# Dielectric saturation at a charged wall: limits and scaling

## 1. The model

Independent point dipoles of moment $\mu$ and number density $N$ sit in a uniform field of magnitude $E$. Each feels a directing field $\gamma E$, where $\gamma$ is a constant that represents the surrounding liquid. The electronic part of the relative permittivity is a constant $n^2$. SI units are used, and two permittivities are defined:

$$\varepsilon=\frac{D}{\varepsilon_0E},\qquad \varepsilon_d=\frac{1}{\varepsilon_0}\frac{dD}{dE},\qquad D=\varepsilon_0n^2E+P .$$

**Predict:** how many dimensionless groups can $\chi=\varepsilon-n^2$ depend on, besides $\gamma$?

The quantities $N,\mu,\varepsilon_0,kT,E$ contain three independent dimensions (length, charge, energy), so there are two groups: $\mu E/kT$ and $N\mu^2/(\varepsilon_0kT)$.

The dipole energy is $-\gamma\mu E\cos\theta$. With $t=\cos\theta$ and $x=\gamma\mu E/kT$, the Boltzmann average is

$$\langle t\rangle=\frac{\int_{-1}^{1}t\,e^{xt}dt}{\int_{-1}^{1}e^{xt}dt}=\coth x-\frac1x\equiv L(x).$$

Since $P=N\mu L(x)$,

$$\chi=\frac{N\mu}{\varepsilon_0E}L(x)=\Delta\,\frac{3L(x)}{x},\qquad \Delta=\varepsilon_s-n^2=\frac{\gamma N\mu^2}{3\varepsilon_0kT},$$

where $\varepsilon_s$ is the zero-field permittivity. In the form $L(bE)$, $b=\gamma\mu/kT$.

## 2. Weak field, $x\ll1$

**Predict:** can the first correction to $\varepsilon$ be linear in $E$?

It cannot, because $L$ is odd and $L(x)/x$ is even. Expanding both integrals gives

$$L=\frac{x/3+x^3/30+\dots}{1+x^2/6+\dots}=\frac x3-\frac{x^3}{45}+\dots$$

$$\varepsilon\simeq\varepsilon_s-\Delta\frac{x^2}{15}.$$

**Predict:** does $\varepsilon_d$ fall faster or slower?

Differentiating $D$ gives $\varepsilon_d=n^2+3\Delta L'(x)$. The cubic term of $L$ gains a factor 3:

$$\varepsilon_d\simeq\varepsilon_s-\Delta\frac{x^2}{5}.$$

To this order, the drop is three times that of $\varepsilon$.

## 3. Strong field, $x\gg1$

Here $\coth x\to1$ up to exponentially small terms, and $L'(x)=1/x^2-1/\sinh^2x$. Therefore

$$\chi\simeq\frac{3\Delta}{x}\left(1-\frac1x\right),\qquad \varepsilon_d-n^2\simeq\frac{3\Delta}{x^2}-12\Delta e^{-2x}.$$

**Predict:** does the factor 3 survive?

It does not. The ratio of the dipolar parts, $\chi/(\varepsilon_d-n^2)$, tends to $x-1$, which grows with the field.

## 4. Each parameter in turn

Let a voltage $V$ drop across a layer of thickness $d$, so that $E=V/d$. Each row varies one parameter and holds the other listed parameters fixed; in the row for $d$, $V$ is fixed instead of $E$. The relative corrections are $-x^2/15$ for weak and $-1/x$ for strong alignment.

| Parameter | Weak alignment: $\chi$, correction | Strong alignment: $\chi$, correction |
|---|---|---|
| $E$ | small $E$: constant, $E^2$ | large $E$: $E^{-1}$, $E^{-1}$ |
| $\mu$ | small $\mu$: $\mu^2$, $\mu^2$ | large $\mu$: $\mu$, $\mu^{-1}$ |
| $T$ | large $T$: $T^{-1}$, $T^{-2}$ | small $T$: constant, $T$ |
| $\gamma$ | small $\gamma$: $\gamma$, $\gamma^2$ | large $\gamma$: constant, $\gamma^{-1}$ |
| $d$ | large $d$: constant, $d^{-2}$ | small $d$: $d$, $d$ |

$N$ and $n^2$ do not enter $x$. They set the ratio $\chi/n^2$, with $\chi\propto N$:

- small ratio: $\varepsilon=n^2(1+\chi/n^2)$;
- large ratio: $\varepsilon=\chi(1+n^2/\chi)$.

## 5. Where the crossovers lie

The leading forms $\Delta$ and $3\Delta/x$ of $\chi$ meet at $x=3$. Those of $\varepsilon_d-n^2$, $\Delta$ and $3\Delta/x^2$, meet at $x=\sqrt3$.

**Predict:** which permittivity first becomes mainly electronic?

Define $r=3\Delta/n^2\gg1$. The dipolar part of $\varepsilon_d$ equals $n^2$ at $x\simeq\sqrt r$. For $\varepsilon$, the condition $x=r(1-1/x)$ gives $x\simeq r-1$. The differential permittivity crosses first.

## 6. A model cell at 2.5 V

A model polar solvent stands in for propylene carbonate, and a flat conducting wall for activated carbon. The temperature is 298 K. The assumed parameters are $\varepsilon_s=$ 65, $n^2=$ 2, $\mu=$ 5 D and $N=$ 7 nm⁻³. Half the cell voltage is assumed to drop at each wall, entirely across an ion-free layer of assumed thickness 0.5 nm.

The expression for $\Delta$ fixes $\gamma=$ 3.54. The field is 2.50 V/nm, and $x=$ 35.8.

| Crossover or state | $x$ | Voltage across layer (V) |
|---|---|---|
| Leading forms of $\varepsilon_d-n^2$ meet | 1.73 | 0.0604 |
| Leading forms of $\chi$ meet | 3 | 0.105 |
| $\varepsilon_d-n^2=n^2$ | 9.72 | 0.339 |
| **Model cell** | 35.8 | 1.25 |
| $\chi=n^2$ | 93.5 | 3.26 |

**Predict:** the cell lies between the last two crossovers. What does that imply for $\varepsilon$ and $\varepsilon_d$?

Dipoles supply most of $\varepsilon=$ 7.13, while $\varepsilon_d=$ 2.15 is mainly electronic. The weak-field formula would give $\varepsilon=$ −5330, a negative value, whereas the full expression stays above $n^2$.

The dipolar part of each permittivity, $\chi$ or $\varepsilon_d-n^2$, is plotted against $x$ on logarithmic axes, with $\varepsilon_s=$ 65 and $n^2=$ 2 held fixed. The two curves start from a common plateau, and $\varepsilon_d-n^2$ then falls more steeply and crosses $n^2$ first. At the $x$ of the model cell, $\chi$ is still above $n^2$ while $\varepsilon_d-n^2$ is already well below it.

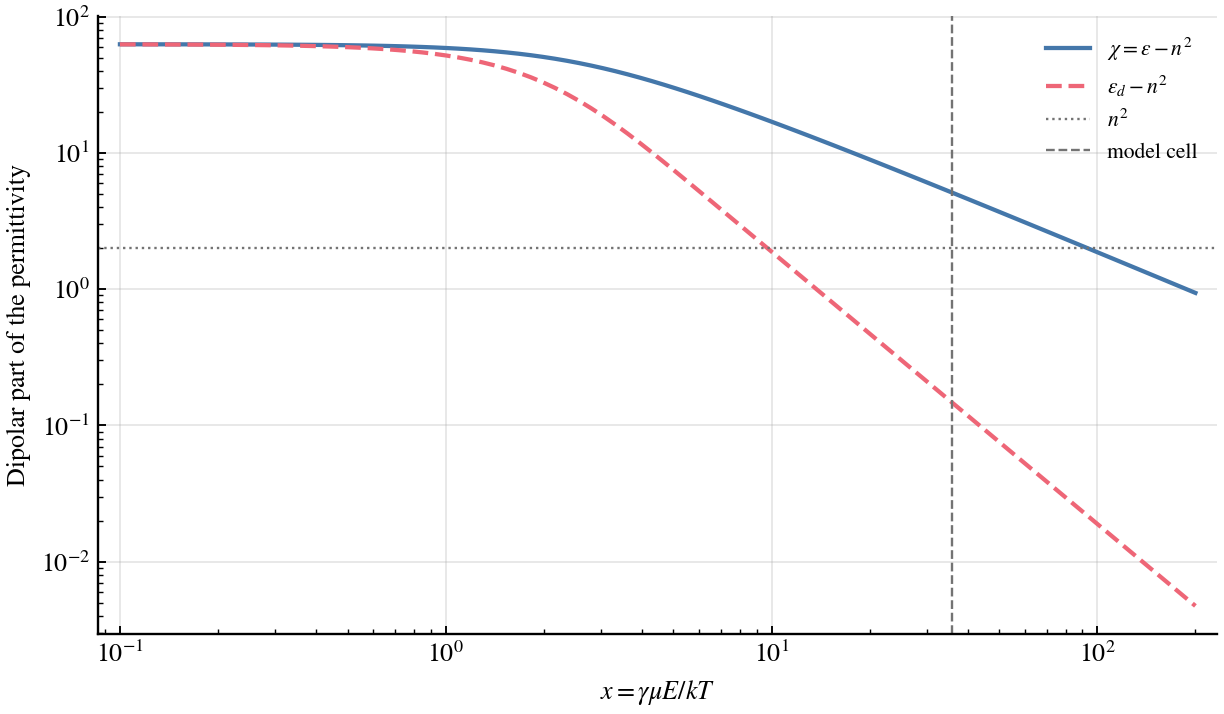

By Gauss's law the wall charge per area is $\sigma=D=$ 0.158 C/m². The layer's integral capacitance per area is $\sigma/V=\varepsilon_0\varepsilon/d$, and its differential capacitance per area is $d\sigma/dV=\varepsilon_0\varepsilon_d/d$. Their ratio, differential to integral, is $\varepsilon_d/\varepsilon=$ 0.301.